# When a periodic pattern is dark in a normal-axis collector

**Student:** I want to know which array pitches send no diffracted light into a collector that looks straight down at the wafer. Which premises do you need?

**Lecturer:** Five.

1. The region $z>h$ above the pattern is vacuum. The light has a single wavelength $\lambda$, with $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$.
2. The pattern and everything below it are linear, nonmagnetic and constant in time. For now they are lines along $y$, so the permittivity is $\varepsilon(x,z)$, and it repeats along $x$ without end: $\varepsilon(x+p,z)=\varepsilon(x,z)$.
3. The incident light is a plane wave in the $xz$ plane at angle $\theta_i$ from the normal. With $s=\sin\theta_i>0$ and $c=\cos\theta_i>0$,
$$\mathbf E_{\rm in}=\mathbf e\,e^{ik(sx-cz)} .$$
4. For this incident wave, Maxwell's equations have one and only one solution whose scattered part is bounded and outgoing.
5. The collector's axis is the surface normal. It accepts a propagating plane wave if the angle $\theta$ between its direction and $+z$ satisfies $\sin\theta\le \mathrm{NA}$. I take $0<\mathrm{NA}<s$.

The claim is that no propagating diffraction order enters the collector if
$$p<p_c=\frac{\lambda}{\sin\theta_i+\mathrm{NA}} .$$

## Why there are discrete orders

**Student:** You could start from the grating equation. But that is usually argued by adding up rays from neighbouring lines. Does it survive if light bounces between the lines many times?

**Lecturer:** It does, because symmetry and the uniqueness in premise 4 give it. Let $\mathbf E(x,z)$ be the full solution, with all multiple scattering included. It doesn't depend on $y$: the incident wave and the structure are unchanged by any shift along $y$, so a shifted solution is again a solution for the same incident wave, and by premise 4 it is the same field.

Now shift by one period along $x$ and remove a phase:
$$\mathbf F(x,z)=e^{-iksp}\,\mathbf E(x+p,z).$$
Since $\varepsilon$ is unchanged by the shift, $\mathbf F$ solves the same Maxwell equations as $\mathbf E$. Its incident part is
$$e^{-iksp}\,\mathbf e\,e^{ik[s(x+p)-cz]}=\mathbf e\,e^{ik(sx-cz)},$$
which is the original incident wave. A sideways shift leaves a bounded outgoing field bounded and outgoing. By premise 4, $\mathbf F=\mathbf E$, so
$$\mathbf E(x+p,z)=e^{iksp}\,\mathbf E(x,z).$$
The incident wave obeys the same relation. By subtraction, so does the scattered field $\mathbf E_s=\mathbf E-\mathbf E_{\rm in}$ above the pattern.

**Student:** That relates the field at two points. Where do the directions come from?

**Lecturer:** From a Fourier series. The product $e^{-iksx}\mathbf E_s(x,z)$ has period $p$ in $x$, because the two phases cancel. Expand it in the functions $e^{2\pi imx/p}$ with integer $m$, then multiply back by $e^{iksx}$:
$$\mathbf E_s(x,z)=\sum_{m}\mathbf A_m(z)\,e^{iku_mx},\qquad u_m=s+\frac{2\pi m}{kp}=s+m\frac{\lambda}{p}.$$
The last step uses $2\pi/k=\lambda$. In this sign convention positive $m$ adds to the forward tangential component of the incident wave, and negative $m$ takes away from it.

**Student:** So far $u_m$ is a label in an exponent. Why may I read it as the sine of an angle?

**Lecturer:** Use the wave equation. In the vacuum above the pattern both $\mathbf E$ and $\mathbf E_{\rm in}$ satisfy $\nabla^2\mathbf E+k^2\mathbf E=0$, and hence so does $\mathbf E_s$. The coefficient of order $m$ is
$$\mathbf A_m(z)=\frac1p\int_0^p \mathbf E_s(x,z)\,e^{-iku_mx}\,dx .$$
Multiply the wave equation by $e^{-iku_mx}/p$ and integrate over one period. Two integrations by parts turn $\partial_x^2$ into $-k^2u_m^2$. The boundary terms cancel: over one period $\mathbf E_s$ and its $x$-derivative gain the phase $e^{iksp}$, while $e^{-iku_mp}=e^{-iksp}e^{-2\pi im}=e^{-iksp}$. What remains is
$$\mathbf A_m''(z)+k^2(1-u_m^2)\,\mathbf A_m(z)=0 .$$

There are three cases.

- If $|u_m|<1$, the outgoing solution is $\mathbf A_m\propto e^{ikw_mz}$ with $w_m=\sqrt{1-u_m^2}$. The order is a plane wave along the unit vector $(u_m,0,w_m)$.
- If $|u_m|>1$, the bounded solution is $\mathbf A_m\propto e^{-k\sqrt{u_m^2-1}\,z}$. The order is evanescent: it decays with height and carries no propagating wave to the collector.
- If $|u_m|=1$, the bounded solution is constant in $z$. The order travels parallel to the surface.

For a propagating order the component of the unit vector perpendicular to $z$ has length $|u_m|$. That length is $\sin\theta_m$, with $\theta_m$ the angle from the normal. So order $m$ enters the collector precisely when its direction satisfies
$$|u_m|\le\mathrm{NA}.$$
Since $\mathrm{NA}<s\le1$, each order that meets this condition is a propagating one.

## Which rim of the aperture matters

**Student:** Then I look at order $-1$, which has $u_{-1}=s-\lambda/p$. I could set it equal to $+\mathrm{NA}$ and get $p=\lambda/(s-\mathrm{NA})$. Why does your formula have a plus sign?

**Lecturer:** Follow the order as the pitch grows from zero. For a tiny pitch, $\lambda/p$ is huge and $u_{-1}$ is far below $-1$. As $p$ grows, $u_{-1}$ rises. It first reaches $-1$ and begins to propagate, then it reaches $-\mathrm{NA}$ and enters the aperture, and later it reaches $+\mathrm{NA}$ and leaves. Your equation gives the pitch of departure. The pitch of entry follows from
$$s-\frac{\lambda}{p}=-\mathrm{NA}\quad\Longrightarrow\quad p=\frac{\lambda}{s+\mathrm{NA}}=p_c .$$
The incident wave travels towards $+x$, so a negative $u$ means that the order heads back to the side of the source. The first light to enter therefore does so at the rim on the source side.

**Student:** You followed one order. What about the infinitely many others?

**Lecturer:** Split them into two groups, and suppose $p<p_c$. Both sides are positive, so this is the same as $\lambda/p>s+\mathrm{NA}$.

*Orders with $m\ge0$.* Here
$$u_m=s+m\frac{\lambda}{p}\ge s>\mathrm{NA}.$$
They lie beyond the forward rim. This group contains the specular reflection, $m=0$, and it is here that the premise $\mathrm{NA}<s$ does its work.

*Orders with $m\le-1$.* Here
$$u_m=s-|m|\frac{\lambda}{p}\le s-\frac{\lambda}{p}<s-(s+\mathrm{NA})=-\mathrm{NA}.$$
They lie beyond the rim on the source side.

Each integer $m$ belongs to one of the groups, so $|u_m|>\mathrm{NA}$ for all of them. No order enters the collector, and the claim is proved.

## Dark is weaker than evanescent

**Student:** Isn't this just the statement that the pitch is too small to diffract?

**Lecturer:** No, that is a stricter demand. To leave the specular reflection as the sole propagating order above the pattern, you need $|u_m|>1$ for each $m\ne0$. Order $-1$ then requires $s-\lambda/p<-1$, because the alternative $s-\lambda/p>1$ is impossible with $s\le1$. Hence
$$p<p_e=\frac{\lambda}{1+s}.$$
This is also sufficient. For $m\le-1$ we have $u_m\le u_{-1}<-1$, and for $m\ge1$ we have $u_m\ge s+\lambda/p>1+2s>1$.

Since $\mathrm{NA}<1$, the two pitches are ordered as $p_e<p_c$. For $p_e<p<p_c$ order $-1$ has a propagating direction, yet that direction misses the collector. The array can then diffract and still be dark where you look.

## Is the condition also necessary?

**Student:** Suppose the pitch is above $p_c$. Must the collector be bright?

**Lecturer:** First separate direction from strength. The derivation fixes where an order goes, while its amplitude $\mathbf A_m$ depends on the profile and may vanish. So let me ask whether some order has its direction inside the aperture. For order $-n$, with $n\ge1$, that means
$$-\mathrm{NA}\le s-\frac{n\lambda}{p}\le\mathrm{NA}
\quad\Longleftrightarrow\quad
\frac{n\lambda}{s+\mathrm{NA}}\le p\le\frac{n\lambda}{s-\mathrm{NA}} .$$
The division is allowed because $s-\mathrm{NA}>0$. Each $n$ thus owns a window of pitches, and the first window opens at $p_c$. Just above $p_c$ an order does lie in the aperture, so $p_c$ can't be replaced by a larger value in the claim.

**Student:** Could there be dark gaps between the windows?

**Lecturer:** Subtract the upper end of window $n$ from the lower end of window $n+1$:
$$\frac{(n+1)\lambda}{s+\mathrm{NA}}-\frac{n\lambda}{s-\mathrm{NA}}
=\lambda\,\frac{s-(2n+1)\mathrm{NA}}{s^2-\mathrm{NA}^2}.$$
A gap exists if this is positive, which means $(2n+1)\,\mathrm{NA}<s$. The easiest gap to open is the one with $n=1$, and it needs $3\,\mathrm{NA}<s$.

So there are two situations. If $3\,\mathrm{NA}\ge s$, neighbouring windows touch or overlap and cover all pitches from $p_c$ upwards. The condition $p<p_c$ is then both necessary and sufficient for an aperture free of order directions. If $3\,\mathrm{NA}<s$, there are further dark intervals above $p_c$. In the first of them, order $-1$ has already left through the forward rim and order $-2$ has not yet come in. The condition $p<p_c$ is then sufficient, but not necessary.

## Cells instead of lines

**Student:** A memory array is made of cells. They repeat along $y$ too, and the rows may be staggered. Your proof assumed endless lines.

**Lecturer:** Replace that part of premise 2. Let the structure repeat under two translations in the plane, $\mathbf a_1=(p,0)$ and $\mathbf a_2=(d,q)$ with $q\ne0$. A nonzero $d$ describes the stagger. The uniqueness argument applies to each translation separately, so $e^{-iksx}\mathbf E_s$ is periodic under both. Its Fourier series contains the factors $e^{i\mathbf G\cdot\mathbf r}$, where $\mathbf G\cdot\mathbf a_1$ and $\mathbf G\cdot\mathbf a_2$ are integer multiples of $2\pi$. The first of these conditions reads
$$G_xp=2\pi m .$$
Therefore each order has the tangential components
$$u_x=s+m\frac{\lambda}{p},\qquad u_y=\frac{G_y}{k}.$$
The wave equation now gives $w^2=1-u_x^2-u_y^2$, and for a propagating order
$$\sin\theta=\sqrt{u_x^2+u_y^2}\ge|u_x|.$$
We have shown that $p<p_c$ makes $|u_x|>\mathrm{NA}$ for each integer $m$. Hence $\sin\theta>\mathrm{NA}$ for each propagating order, whatever the values of $q$ and $d$. A repeat along $y$ can move an order sideways, but it can't bring it closer to the normal than $|u_x|$ allows.

## Which period belongs in the formula?

**Student:** Here is my strongest objection. An array with period $p$ also has period $2p$, $3p$ and so on. If I insert a large multiple, your condition fails. Is the same array dark and bright at once?

**Lecturer:** The extra orders have zero amplitude. Take the line array and expand with period $2p$. The exponents are then $ik(s+j\lambda/2p)x$ with integer $j$. A shift by $p$ multiplies term $j$ by
$$e^{iksp}\,e^{i\pi j}=(-1)^j\,e^{iksp}.$$
But if $p$ is itself a period, the whole field must gain the factor $e^{iksp}$. The terms with odd $j$ would gain the opposite sign, so their coefficients vanish. The terms with even $j=2m$ are the orders we had before. Insert the smallest period along $x$, because it gives the full strength of the result.

**Student:** And if every second line is slightly displaced?

**Lecturer:** Then the shift by $p$ no longer maps the structure onto itself, while the shift by $2p$ still does. The odd terms are no longer forbidden, however small the displacement is. The assured condition becomes $2p<p_c$, where $p$ is the spacing from line to line before the displacement.

**Student:** What does a single defect do?

**Lecturer:** With one altered cell in the endless array, no shift along $x$ maps the structure onto itself. The relation between $\mathbf E(x+p,z)$ and $\mathbf E(x,z)$ loses its proof, and with it goes the restriction to discrete $u_m$. Light from the defect is thus not excluded from the aperture by this argument, while the perfect array is.

## A cone of illumination

**Student:** Your incident light has one angle. Suppose mine is focused.

**Lecturer:** Let it be a superposition of plane waves in the $xz$ plane whose sines $s'$ lie between $s_1$ and $s_2$, with $0<s_1\le s_2\le1$. Maxwell's equations are linear here, so the scattered fields add, and each incident wave has its own orders $s'+m\lambda/p$. Demand
$$\mathrm{NA}<s_1\qquad\text{and}\qquad p<\frac{\lambda}{s_2+\mathrm{NA}} .$$
For $m\ge0$ each order has $u\ge s_1>\mathrm{NA}$. For $m\le-1$ it has $u\le s_2-\lambda/p<-\mathrm{NA}$. The specular side is governed by the smallest sine, and the permitted pitch by the largest. With $s_1=s_2=s$ we recover the earlier result.

## Numerical illustration

**Student:** Try it on a memory array of endless parallel lines with 80 nm pitch, lit at 266 nm and 70 degrees from the normal.

**Lecturer:** I take the pitch along the plane of incidence, a plane incident wave, and an assumed collector aperture of $\mathrm{NA}=$ 0.6. The sine of the incidence angle is $s=$ 0.9397. It exceeds $\mathrm{NA}$, so the specular reflection misses the collector. The limits are:

| Quantity | Value |
|---|---|
| $p_e=\lambda/(1+s)$ | 137.1 nm |
| $p_c=\lambda/(s+\mathrm{NA})$ | 172.8 nm |

The array pitch lies below both. Order $-1$ has $u_{-1}=$ −2.385, so it is evanescent, and its amplitude falls by a factor $e$ over a height of 19.5 nm. The perfect array sends no order into the collector.

**Student:** And if alternate lines differ, so that the true period doubles?

**Lecturer:** The period is then 160 nm, which lies between $p_e$ and $p_c$. Order $-1$ now has $u_{-1}=$ −0.7228 and can propagate at 46.3 degrees from the normal, on the source side. The collector accepts angles up to 36.9 degrees, so this order passes outside its rim and the array stays dark. For this aperture $3\,\mathrm{NA}>s$, so the windows leave no gap: for a line array, any period from $p_c$ upwards puts at least one order direction inside the collector.

Order $-2$ enters the aperture before order $-1$ has left it, as the plot of $u_m$ against the period shows for a wavelength of 266 nm, incidence at 70 degrees and $\mathrm{NA}=$ 0.6. Order $-1$ comes in through the source-side rim at $p_c=$ 172.8 nm and goes out through the forward rim only at 783 nm, while order $-2$ comes in at 346 nm. The specular order stays beyond the forward rim at every period.

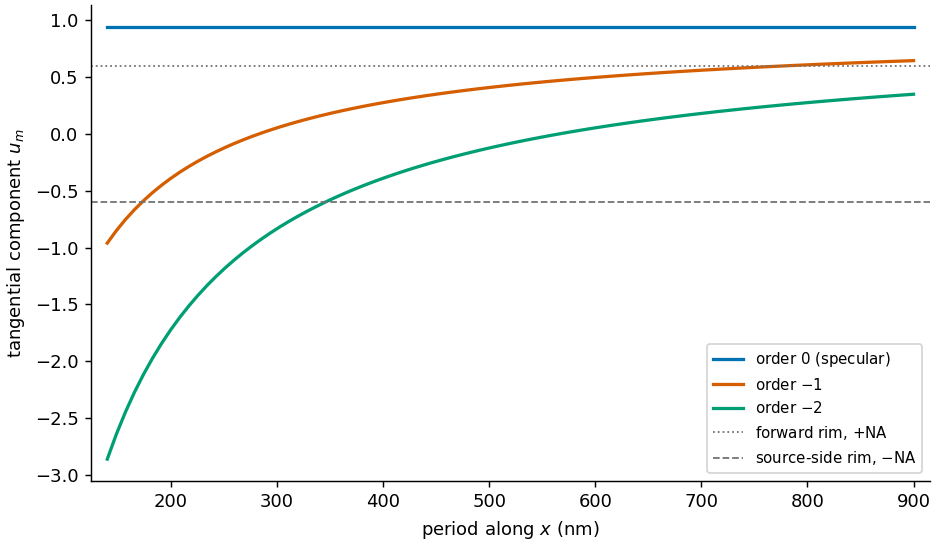

